THOMSON'S TRUNCATED-PATH ESTIMATE FOR A THIN METAL FILM

PROBLEM

A metal film has thickness d. In the bulk metal every free path of an electron has the same length λ. In the film a free path is cut where it meets a surface. Put k = d/λ.

(a) Express the mean length λ_eff of the cut paths as an integral over starting depth and direction.
(b) Evaluate it for 0 < k < 1 and show that

λ_eff/λ = (k/2) [ln(1/k) + 3/2].

(c) Find the corresponding result for k ≥ 1 and examine how the two join at k = 1.
(d) Derive the result of (b) again from the distribution of path lengths, and find the fraction of paths that are cut and their mean length.
(e) For 0 < k < 1, find how the mean path depends on the starting depth.
(f) Find the film resistivity relative to the bulk, and its local power law in d.
(g) Evaluate the results for a model copper film of thickness 20 nm at 300 K, with an assumed free path λ = 39 nm.

PREMISES AND CONVENTIONS

P1. The film fills the region 0 < z < d between two parallel planes and is unbounded along x and y.

P2. Free paths are straight. Without surfaces each has the fixed length λ.

P3. The starting points are spread uniformly over the depth z. The starting directions are isotropic and independent of the depth.

P4. A path that reaches a surface ends there. No part of it is continued by reflection. Paths that start on a surface are not included in the average.

P5. For part (f), the conductivity is proportional to the mean free path, with the same factor of proportionality in film and bulk.

The angle θ is measured from the +z direction, and μ = cos θ. The logarithm ln is the natural one. The symbol min(a, b) denotes the smaller of a and b.

SOLUTION

(a) The average as an integral

An isotropic direction has the probability sin θ dθ dφ/(4π). Nothing in the problem depends on the azimuth φ, so integration over φ from 0 to 2π leaves (1/2) sin θ dθ. Since dμ = −sin θ dθ, this is (1/2) dμ with μ running from −1 to 1. The depth has the probability dz/d on 0 < z < d.

After a length r, a path that started at depth z has reached the depth z + μr. For μ > 0 it meets the plane z = d when

r = (d − z)/μ.

For μ < 0 it meets the plane z = 0 when

r = z/|μ|.

The single value μ = 0 has probability zero and does not affect the average. By P2 and P4, the length of the path is λ or the distance to the surface along the path, whichever is smaller. Therefore

λ_eff = (1/2) ∫₀¹ dμ (1/d) ∫₀ᵈ dz [min(λ, (d − z)/μ) + min(λ, z/μ)].   (1)

The second term represents the directions with negative μ, written with |μ| renamed μ. In the first term substitute s = d − z. The range of s is again 0 to d, and the term becomes equal to the second. The two halves of the directions thus contribute equally, and

λ_eff = ∫₀¹ dμ (1/d) ∫₀ᵈ ds min(λ, s/μ).   (2)

Here s is the perpendicular distance from the start to the surface towards which the electron moves. Set s = ud and divide by λ:

λ_eff/λ = ∫₀¹ dμ ∫₀¹ du min(1, ku/μ).   (3)

The ratio therefore depends on d and λ through k alone. The integrand lies between 0 and 1, so the integral is finite and, by Tonelli's theorem, may be done in either order.

(b) Evaluation for 0 < k < 1

Let G(μ) be the inner integral of (3) at fixed direction:

G(μ) = ∫₀¹ du min(1, ku/μ).

The two arguments of min are equal at u = μ/k. Whether this point lies inside the film decides the form of G.

Case 1: 0 < μ ≤ k. Then μ/k ≤ 1. Starts with u < μ/k give cut paths, and the other starts give full paths:

G(μ) = ∫₀^(μ/k) (ku/μ) du + ∫_(μ/k)¹ du
= (k/μ)(μ/k)²/2 + 1 − μ/k
= μ/(2k) + 1 − μ/k
= 1 − μ/(2k).   (4)

Case 2: k ≤ μ ≤ 1. Then μ/k ≥ 1. A full path would advance by μλ ≥ d perpendicular to the film, so paths from every interior starting point are cut. Hence

G(μ) = ∫₀¹ (ku/μ) du = k/(2μ).   (5)

At μ = k both forms equal 1/2, so G is continuous.

Because k < 1, both cases occur in the range 0 < μ < 1. The first contributes

∫₀ᵏ [1 − μ/(2k)] dμ = k − k²/(4k) = 3k/4.   (6)

The second contributes

∫ₖ¹ k/(2μ) dμ = (k/2)[ln 1 − ln k] = (k/2) ln(1/k).   (7)

Their sum is

λ_eff/λ = 3k/4 + (k/2) ln(1/k) = (k/2) [ln(1/k) + 3/2],  0 < k < 1.   (8)

This is the required result. Multiplication by λ = d/k gives the equivalent form

λ_eff = d [3/4 + (1/2) ln(λ/d)].   (9)

Two consequences follow. First, for fixed λ the ratio in (8) tends to zero as d → 0, because k ln(1/k) → 0. Second, λ_eff/d grows without bound in the same limit, because ln(λ/d) does. The logarithm comes from (7): the mean cut length at fixed direction, d/(2μ), increases as the direction turns towards the film plane, until at μ = k full paths become possible.

The effective path equals the thickness when 3/4 + (1/2) ln(1/k) = 1, thus when ln(1/k) = 1/2 and k = e^(−1/2) = 0.607. For smaller k, λ_eff is greater than d. For k between this value and 1 it is smaller than d.

(c) The range k ≥ 1 and the join

For k ≥ 1 every direction cosine between 0 and 1 satisfies μ ≤ k. Case 1 then covers the whole range, and

λ_eff/λ = ∫₀¹ [1 − μ/(2k)] dμ = 1 − 1/(4k),  k ≥ 1.   (10)

As k → ∞ this tends to 1, the bulk value.

Write f(k) for λ_eff/λ. At k = 1, (8) gives (1/2)(3/2) = 3/4, and (10) gives 1 − 1/4 = 3/4. The first derivatives are

from (8): f′ = (1/2)[ln(1/k) + 3/2] − 1/2 = (1/2) ln(1/k) + 1/4,
from (10): f′ = 1/(4k²).   (11)

Both equal 1/4 at k = 1. The second derivatives are −1/(2k) and −1/(2k³), which both equal −1/2 there. The third derivatives are 1/(2k²) and 3/(2k⁴), which equal 1/2 and 3/2. The two branches therefore join with equal value, slope and curvature, while the third derivative jumps.

Beyond k = 1 the full result separates only gradually from the continuation of (8), then keeps rising towards the bulk value while the continued formula passes through a maximum and falls. The curves show λ_eff/λ against k = d/λ, the only parameter on which the ratio depends.

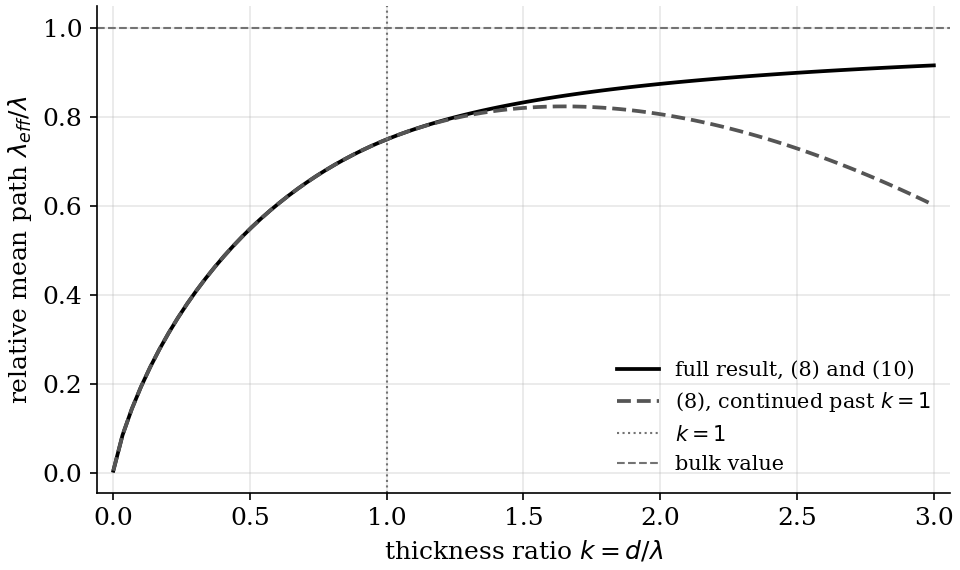

For 0 < k < 1 the derivative from (8) is positive. The ratio f thus rises with k and stays below its value 3/4 at k = 1. Every film thinner than λ has, on these premises, an effective path shorter than 3λ/4.

(d) Derivation from the distribution of path lengths

Let R be the distance from a random start to the surface along a random direction. The length of the path is min(λ, R). For a non-negative length, the mean is the integral of the probability that the length exceeds r. Here that probability is P(R > r) for r < λ and zero for r ≥ λ. Therefore

λ_eff = ∫₀^λ P(R > r) dr.   (12)

At fixed μ, the condition R > r means s > μr. Since s is uniform on 0 to d, its probability is 1 − μr/d if μr < d, and zero otherwise. Now average over μ from 0 to 1.

For r ≤ d the condition μr < d holds for every μ < 1, and

P(R > r) = ∫₀¹ (1 − μr/d) dμ = 1 − r/(2d).   (13)

For r ≥ d the integrand is non-zero up to μ = d/r, and

P(R > r) = ∫₀^(d/r) (1 − μr/d) dμ = d/r − d/(2r) = d/(2r).   (14)

For λ > d, insertion in (12) gives

λ_eff = ∫₀ᵈ [1 − r/(2d)] dr + ∫_d^λ d/(2r) dr
= d − d/4 + (d/2) ln(λ/d)
= d [3/4 + (1/2) ln(λ/d)].   (15)

This agrees with (9). The angular integration was done here before the integration over length, so the agreement checks both the limits and the factors of part (b).

The probability that a path attains its full length λ follows from (14) at r = λ:

P_full = d/(2λ) = k/2.   (16)

The fraction of paths that are cut is

P_cut = 1 − k/2.   (17)

Since 0 < k < 1, more than half of all paths are cut.

The full paths contribute λk/2 to the mean. The cut paths contribute the rest:

λ_eff − λk/2 = (λk/2) [ln(1/k) + 1/2] = (d/2) [ln(1/k) + 1/2].

Division by P_cut gives the mean length of a cut path:

L_cut = d [ln(1/k) + 1/2]/(2 − k).   (18)

The numerator can be checked from the probability density of R, which is minus the derivative of P(R > r). This density is 1/(2d) for r < d and d/(2r²) for r > d. The contribution of the cut paths is therefore

∫₀ᵈ r/(2d) dr + ∫_d^λ d/(2r) dr = d/4 + (d/2) ln(λ/d),

which is the expression divided by P_cut above.

(e) Dependence on the starting depth

Now integrate (3) over direction first, at fixed u and for 0 < k < 1. Since ku < 1, the two arguments of min are equal at μ = ku, inside the range of directions. Directions with μ < ku give full paths, and the other directions give cut paths:

g(u) = ∫₀^(ku) dμ + ∫_(ku)¹ (ku/μ) dμ
= ku [1 + ln(1/(ku))].   (19)

This is the mean path, in units of λ, for electrons moving towards a surface at perpendicular distance ud.

A start at depth z = ud has one surface at distance ud and the other at distance (1 − u)d. Half of the directions point towards each surface. The mean path at that depth is therefore

λ_loc(u) = (λ/2) [g(u) + g(1 − u)].   (20)

In the limit u → 0, g(u) → 0 and g(1 − u) → k[1 + ln(1/k)]. The value next to a surface is

λ_loc(0) = (d/2) [1 + ln(1/k)].   (21)

At the centre, u = 1/2, both terms of (20) are equal, and

λ_loc(1/2) = λ g(1/2) = (d/2) [1 + ln(1/k) + ln 2].   (22)

The difference between centre and surface is (d/2) ln 2. It is independent of λ as long as λ > d.

The centre is the maximum. Indeed g′(u) = k ln(1/(ku)) and g″(u) = −k/u, which is negative, so g is concave. The sum g(u) + g(1 − u) is then also concave, and it is symmetric about u = 1/2. A concave function symmetric about a point has its maximum there.

The average over depth must return (8). The two terms of (20) have equal integrals over u, so

∫₀¹ g(u) du = k [1 + ln(1/k)] ∫₀¹ u du − k ∫₀¹ u ln u du.

The first integral is 1/2. Integration by parts gives the second:

∫₀¹ u ln u du = [(u²/2) ln u]₀¹ − ∫₀¹ (u/2) du = −1/4,

where the boundary term vanishes at both ends. Hence

∫₀¹ g(u) du = (k/2)[1 + ln(1/k)] + k/4 = (k/2)[ln(1/k) + 3/2],   (23)

in agreement with (8).

(f) Resistivity and its local power law

Let ρ and ρ₀ be the resistivities of film and bulk. By P5 the conductivities are in the ratio λ_eff/λ. Resistivity is the inverse of conductivity, so for 0 < k < 1

ρ/ρ₀ = λ/λ_eff = 2/{k [ln(1/k) + 3/2]}.   (24)

Since λ_eff/λ is below 3/4 in this range, ρ/ρ₀ is above 4/3.

Define the local exponent q by q = −d(ln ρ)/d(ln d), where λ and ρ₀ are held fixed. At fixed λ a relative change of d is the same relative change of k. From (24), ln ρ = ln ρ₀ − ln f, so q = k f′/f. With f′ from (11),

q = (k/2)[ln(1/k) + 1/2] / {(k/2)[ln(1/k) + 3/2]}
= [ln(1/k) + 1/2]/[ln(1/k) + 3/2]
= 1 − 1/[ln(1/k) + 3/2].   (25)

As k falls from 1 towards 0, ln(1/k) rises from 0 without bound, and q rises from 1/3 towards 1. For every k between 0 and 1 the resistivity therefore changes locally more slowly than 1/d. The logarithm in (9) causes this: if λ_eff were a fixed multiple of d, q would be 1.

(g) Numerical illustration

The model copper film has d = 20 nm at 300 K, and the assumed free path is λ = 39 nm. In this model the temperature enters through the value assigned to λ. The results below belong to the model.

The thickness ratio and its logarithm are

k = d/λ = 0.5128,
ln(1/k) = 0.6678.

Since k < 1, equation (8) applies:

λ_eff/λ = (k/2)[ln(1/k) + 3/2] = 0.5559,
λ_eff = 21.7 nm.

The directions with μ < k contribute 3k/4 = 0.385 to the ratio, by (6). Those with μ > k contribute (k/2) ln(1/k) = 0.171, by (7). The dividing direction μ = k lies at 59.1 degrees from the film normal. Since k is below e^(−1/2), the effective path is longer than the film is thick, as part (b) requires.

By (17), a fraction 0.744 of the paths is cut. By (18), the mean length of these cut paths is 15.7 nm. By (21) and (22), the mean path is 16.7 nm for starts next to a surface and 23.6 nm for starts at the centre. The film average λ_eff lies between these two values.

The resistivity ratio from (24) and the local exponent from (25) are

ρ/ρ₀ = 1.80,
q = 0.539.

Answer: for the assumed free path, the truncated-path estimate gives λ_eff = 21.7 nm and a film resistivity 1.80 times that of the bulk.